# Wertheim's first-order theory of association, problem by problem

Consider a homogeneous, isotropic classical fluid of $N$ identical rigid molecules in a volume $V$, with $\rho=N/V$ and $\beta=1/k_BT$. Each molecule carries a set $\Gamma$ of $M$ attractive sites, labelled $A,B,\dots$ The energy is a sum of pair terms

$$u(12)=u_{\rm ref}(r)+\sum_{A,B}u_{AB}(12).$$

Here 1 and 2 stand for positions and orientations, $r$ is the distance between centres, and $u_{\rm ref}$ is a repulsion with a hard core. The short-ranged term $u_{AB}(12)=u_{BA}(21)\le0$ couples site $A$ of molecule 1 to site $B$ of molecule 2. We adopt two steric premises:

1. Two molecules have at most one pair of sites within range of each other.
2. One site cannot be within range of two other molecules unless their cores overlap.

The goal is $a=\beta\mathcal A_{\rm assoc}/N$, where $\mathcal A_{\rm assoc}$ is the Helmholtz energy minus that of the reference fluid, with pair potential $u_{\rm ref}$, at the same $\rho$ and $T$.

## Problem 1. Separate bonding from repulsion

Write the Mayer function $f=e^{-\beta u}-1$ in terms of $e_{\rm ref}=e^{-\beta u_{\rm ref}}$, $f_{\rm ref}=e_{\rm ref}-1$ and $f_{AB}=e^{-\beta u_{AB}}-1$.

**Solution.** The exponential of a sum factorises:

$$1+f=e_{\rm ref}\prod_{A,B}(1+f_{AB}).$$

> **Pause and predict.** Which terms survive when the product is multiplied out?

By premise 1, a product of two different $f_{AB}$ vanishes wherever $e_{\rm ref}\ne0$. Hence

$$f=f_{\rm ref}+e_{\rm ref}\sum_{A,B}f_{AB}.\tag{1}$$

Each line of a Mayer graph is thus either a reference bond $f_{\rm ref}$ or an association bond $e_{\rm ref}f_{AB}$. Graphs with two association bonds on one site sum to zero by premise 2: the cores of the two partners overlap, so the possible links between them add up to $1+f=0$.

## Problem 2. Evaluate the single-bond graph

Call a site *bonded* if an association bond ends on it. Sorting the graphs of the fugacity expansion of $\rho$ by the set $\alpha$ of bonded sites on the root molecule gives $\rho=\sum_\alpha\rho_\alpha$, with $\rho_0$ belonging to the empty set. Define

$$\sigma_\alpha=\sum_{\gamma\subseteq\alpha}\rho_\gamma .$$

Then $\sigma_\Gamma=\rho$, and $\sigma_{\Gamma-A}=\rho X_A$ defines $X_A$, the fraction of molecules not bonded at $A$. Define also numbers $c_\gamma$ by writing $\rho_\alpha/\rho_0$ as the sum, over all partitions of $\alpha$ into nonempty blocks $\gamma$, of $\prod c_\gamma$. For example, $\rho_A=\rho_0c_A$ and $\rho_{AB}=\rho_0(c_Ac_B+c_{AB})$.

We use Wertheim's multidensity theorem, which under the premises above states that

$$\frac{\beta\mathcal A_{\rm assoc}}{V}=\rho\ln\frac{\rho_0}{\rho}+\sum_{\gamma\ne\emptyset}c_\gamma\,\sigma_{\Gamma-\gamma}-C.\tag{2}$$

Here $VC$ is the sum of the irreducible graphs (those that stay connected when any one molecule is removed) with at least one association bond and at most one per site. A molecule whose bonded set in the graph is $\gamma$ carries the factor $\sigma_{\Gamma-\gamma}$. At equilibrium, (2) is stationary in the $\sigma$'s at fixed $\rho$ and $T$, which means $c_\gamma=\partial C/\partial\sigma_{\Gamma-\gamma}$.

First-order perturbation theory is the approximation that keeps in $C$ the graphs with a single association bond and drops the rest. Find this $C$.

**Solution.** Let the bond join site $A$ of molecule 1 to site $B$ of molecule 2. These molecules carry the factors $\rho X_A$ and $\rho X_B$. Every other molecule carries $\sigma_\Gamma=\rho$ and is attached by reference bonds.

> **Pause and predict.** Which function of the reference fluid do these other molecules build up?

Together with the bare term 1, they form the density expansion of the cavity function $y_{\rm ref}(r)$. The factor $e_{\rm ref}$ in the bond turns it into the pair distribution function $g_{\rm ref}=e_{\rm ref}\,y_{\rm ref}$. Integrating over both molecules and dividing by $V$ gives

$$C=\frac{\rho^2}{2}\sum_{A,B}X_AX_B\Delta_{AB},\qquad \Delta_{AB}=4\pi\int_0^\infty g_{\rm ref}(r)\,\langle f_{AB}\rangle\,r^2\,dr.\tag{3}$$

The brackets denote the normalised, unweighted average over both orientations at fixed $r$. The sum runs over ordered pairs, and the factor $1/2$ compensates for the exchange of the two molecules. Each $\Delta_{AB}$ is a volume, and $\Delta_{AB}=\Delta_{BA}\ge0$.

## Problem 3. Reduce the densities to one number per site

Use stationarity to express (2) through the $X_A$.

> **Pause and predict.** With $C$ given by (3), does a bond at one site change the chance of a bond at another site of the same molecule?

**Solution.** The function (3) contains no $\sigma_{\Gamma-\gamma}$ for which $\gamma$ has two or more sites, so stationarity makes all those $c_\gamma$ zero. The partition into single sites remains, and $\rho_\alpha=\rho_0\prod_{A\in\alpha}c_A$. Summing over all sets, and then over the sets that lack $A$, gives

$$\rho=\rho_0\prod_B(1+c_B),\qquad \rho X_A=\rho_0\prod_{B\ne A}(1+c_B).$$

Therefore $X_A=1/(1+c_A)$, $\rho_0/\rho=\prod_AX_A$, and

$$\frac{\rho_\alpha}{\rho}=\prod_{A\in\alpha}(1-X_A)\prod_{B\notin\alpha}X_B.\tag{4}$$

This is a product of one-site probabilities: at first order the sites of a molecule bond independently.

Since $c_A\sigma_{\Gamma-A}=\rho(1-X_A)$, dividing (2) by $\rho$ leaves the trial function

$$\tilde a=\sum_A\left(\ln X_A+1-X_A\right)-\frac{\rho}{2}\sum_{A,B}X_AX_B\Delta_{AB}.\tag{5}$$

## Problem 4. Make the free energy stationary

Find the stationary point of (5), show that it is unique, and evaluate $\tilde a$ there.

**Solution.** Because $\Delta_{AB}$ is symmetric, differentiating the double sum cancels its factor $1/2$:

$$\frac{\partial\tilde a}{\partial X_A}=\frac1{X_A}-1-\rho\sum_BX_B\Delta_{AB}=0.$$

This gives the mass-action equations

$$\boxed{X_A=\frac{1}{1+\rho\sum_BX_B\Delta_{AB}}}\tag{6}$$

> **Pause and predict.** Is this point a minimum or a maximum of $\tilde a$?

Put $t_A=\ln X_A$. Each term $t_A+1-e^{t_A}$ is strictly concave and tends to $-\infty$ as $t_A\to\pm\infty$. Each term $-\Delta_{AB}e^{t_A+t_B}$ is concave and not positive. So $\tilde a$ has one stationary point with positive $X_A$, and it is a maximum. By (6), it has $X_A\le1$.

To evaluate $\tilde a$, multiply the stationarity condition by $X_A/2$ and sum over $A$:

$$\frac{\rho}{2}\sum_{A,B}X_AX_B\Delta_{AB}=\frac12\sum_A(1-X_A)\equiv n_b.\tag{7}$$

Each bond uses two sites, so $n_b$ is the number of bonds divided by $N$. Substituting (7) into (5) gives $a=\sum_A\ln X_A+2n_b-n_b$, that is,

$$\boxed{\frac{\mathcal A_{\rm assoc}}{Nk_BT}=\sum_A\left(\ln X_A-\frac{X_A}{2}\right)+\frac M2}\tag{8}$$

Equations (3), (6) and (8) are Wertheim's first-order theory. They rest on the pair potential, the two steric premises and the single-bond truncation. Since $\ln X\le X-1$, they imply $a\le-n_b\le0$: association lowers the free energy.

## Problem 5. Take the dilute limit and the derivatives

(a) Compare (8) at low density with the second virial coefficient $B_2=-\frac12\int\langle f\rangle\,d^3r$.

(b) Suppose that all nonzero $\Delta_{AB}$ equal one function $\Delta(\rho,T)$. Find the association parts of the compressibility factor $Z=\beta p/\rho$, the chemical potential $\mu$ and the energy $U$.

**Solution.** (a) As $\rho\to0$, $g_{\rm ref}\to e_{\rm ref}$ and $1-X_A=\rho\sum_B\Delta_{AB}+O(\rho^2)$. Each site contributes $-(1-X_A)/2$ to (8) at this order, so

$$a=-\frac\rho2\sum_{A,B}\int e_{\rm ref}\langle f_{AB}\rangle\,d^3r+O(\rho^2).$$

By (1), the coefficient of $\rho$ is $B_2-B_{2,\rm ref}$. The truncated theory reproduces the second virial coefficient of the full pair potential.

> **Pause and predict.** Does part (b) require the derivatives of $X_A$ with respect to $\rho$ and $\beta$?

(b) It does not, because they multiply $\partial\tilde a/\partial X_A=0$. Differentiate (5) at fixed $X_A$ and use (7). With $L=\rho\,(\partial\ln\Delta/\partial\rho)_T$,

$$Z_{\rm assoc}=\rho\frac{\partial a}{\partial\rho}=-n_b(1+L),\qquad \frac{U_{\rm assoc}}{N}=\frac{\partial a}{\partial\beta}=-n_b\left(\frac{\partial\ln\Delta}{\partial\beta}\right)_\rho,\tag{9}$$

and

$$\beta\mu_{\rm assoc}=a+Z_{\rm assoc}=\sum_A\ln X_A-n_bL.\tag{10}$$

## Problem 6. Build a four-site model of water

Take hard spheres of diameter $d$ with four sites pointing to the corners of a tetrahedron. In the 4C scheme, two sites are donors (hydrogens) and two are acceptors (lone pairs), and like sites do not interact. A donor and an acceptor have energy $-\varepsilon$ when $d\le r<r_c$ and each points within an angle $\theta_c$ of the other molecule's centre. Otherwise their energy is zero.

Find conditions that secure the steric premises, and calculate $\Delta$. As model approximations, hold $r^2g_{\rm ref}(r)$ at its contact value $d^2g_c$ across the well, and use the Carnahan–Starling expression

$$g_c=\frac{1-\eta/2}{(1-\eta)^3},\qquad \eta=\frac{\pi\rho d^3}{6}.$$

**Solution.** If $2\theta_c<\arccos(-1/3)$, the cones of one molecule do not overlap. The line of centres then lies in at most one cone of each molecule, which secures premise 1.

Two partners in the same cone, at distances $r_1$ and $r_2$, have a squared separation of at most $r_1^2+r_2^2-2r_1r_2\cos2\theta_c$. This is convex in each distance, so it is largest at the ends of the range. Premise 2 therefore holds if

$$\ell=\max\left(2r_c\sin\theta_c,\ \sqrt{r_c^2+d^2-2r_cd\cos2\theta_c}\right)<d.$$

> **Pause and predict.** With what power does the solid angle of a cone enter $\Delta$?

A randomly oriented site points into the required cone with probability $\frac12\int_0^{\theta_c}\sin\theta\,d\theta=(1-\cos\theta_c)/2$. The two orientations are averaged independently, so this probability enters squared. Within the well,

$$\langle f_{AB}\rangle=\tfrac14(1-\cos\theta_c)^2\left(e^{\beta\varepsilon}-1\right).$$

The radial integral in (3) supplies $4\pi d^2(r_c-d)g_c$, and so

$$\Delta=Kg_c\left(e^{\beta\varepsilon}-1\right),\qquad K=\pi d^2(r_c-d)(1-\cos\theta_c)^2.\tag{11}$$

The derivatives needed in (9) and (10) are

$$L=\frac{3\eta}{1-\eta}-\frac{\eta}{2-\eta},\qquad \frac{\partial\ln\Delta}{\partial\beta}=\frac{\varepsilon}{1-e^{-\beta\varepsilon}}.$$

## Problem 7. Solve the 4C scheme

Express $X_A$, $a$ and the fraction $P_k$ of molecules with $k$ bonded sites through $s=\rho\Delta$.

> **Pause and predict.** For strong association, does the unbonded fraction fall as $1/s$ or as $1/\sqrt s$?

**Solution.** Each site has two kinds of partner site. Setting all four $X_A$ equal to $X$ therefore reduces (6) to the single equation $2sX^2+X-1=0$. By the uniqueness shown in Problem 4, its positive root is the solution:

$$X=\frac{2}{1+\sqrt{1+8s}},\qquad a=4\ln X-2X+2,\qquad n_b=2(1-X).\tag{12}$$

For large $s$, $X$ approaches $1/\sqrt{2s}$. For small $s$, $a=-4s+O(s^2)$, which is the result of Problem 5(a) for eight ordered donor–acceptor pairs. The independence expressed by (4) gives a binomial distribution:

$$P_k=\binom4k(1-X)^kX^{4-k}.\tag{13}$$

Comparing the five fractions $P_k$ from (12) and (13) as functions of $s$ shows how free molecules give way to fully bonded ones, with $P_1$, $P_2$ and $P_3$ peaking in turn where $1-X=k/4$. Molecules with four bonded sites become the largest group only for $X<1/5$, that is, above $s=$ 10, and $P_4$ approaches 1 slowly because $X$ falls only as $1/\sqrt{s}$. The vertical line marks the state of Problem 8, $s=$ 10.2, where $P_3$ and $P_4$ are nearly equal.

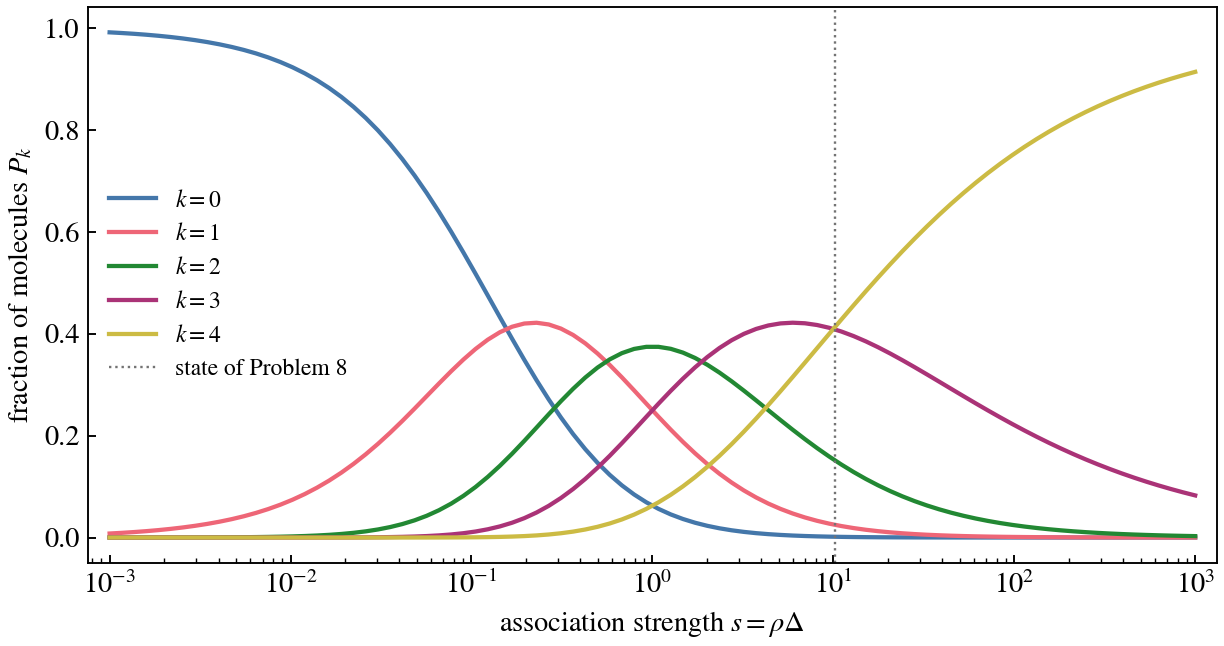

## Problem 8. Apply the model at 298 K

Take the assumed parameters $d=$ 3.0 Å, $r_c=$ 3.3 Å, $\theta_c=$ 25° and $\varepsilon/k_B=$ 2000 K, and an assumed density of 33 molecules per nm³. Check the steric premises, then find the bonding statistics and the association thermodynamics at $T=$ 298 K.

**Solution.** The full cone angle, 50°, is below the tetrahedral angle of 109.5°. The separation $\ell=$ 2.79 Å is below $d$. Both premises hold.

The packing fraction is $\eta=$ 0.467. The three factors of (11) are $K=$ 0.0745 Å³, $g_c=$ 5.05 and $e^{\beta\varepsilon}-1=$ 821. They give $\Delta=$ 0.309 nm³ and $s=$ 10.2.

From (12), the fraction of unbonded sites is $X=$ 0.198. A molecule has on average 3.21 bonded sites, so $n_b=$ 1.60.

> **Pause and predict.** Is the fraction of completely unbonded molecules equal to $X$?

It is $X^4$, since all four sites must be free at once. Equation (13) gives:

| Bonded sites $k$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $P_k$ in % | 0.155 | 2.50 | 15.2 | 40.9 | 41.3 |

Equations (9), (10) and (12), with $L=$ 2.32, give:

| Quantity | Value |
|---|---|
| $\mathcal A_{\rm assoc}/Nk_BT$ | −4.87 |
| $U_{\rm assoc}/Nk_BT$ | −10.8 |
| $Z_{\rm assoc}$ | −5.32 |
| $\beta\mu_{\rm assoc}$ | −10.2 |

> **Pause and predict.** What sign does the association entropy have?

The energy falls by more than the free energy does, so $S_{\rm assoc}/Nk_B=U_{\rm assoc}/Nk_BT-a=$ −5.91 is negative. Relative to hard spheres at the same density and temperature, association in this four-site model lowers the pressure, the entropy and the energy. Per mole of molecules, the model's association energy at 298 K is −26.7 kJ/mol, and its association free energy is −12.1 kJ/mol.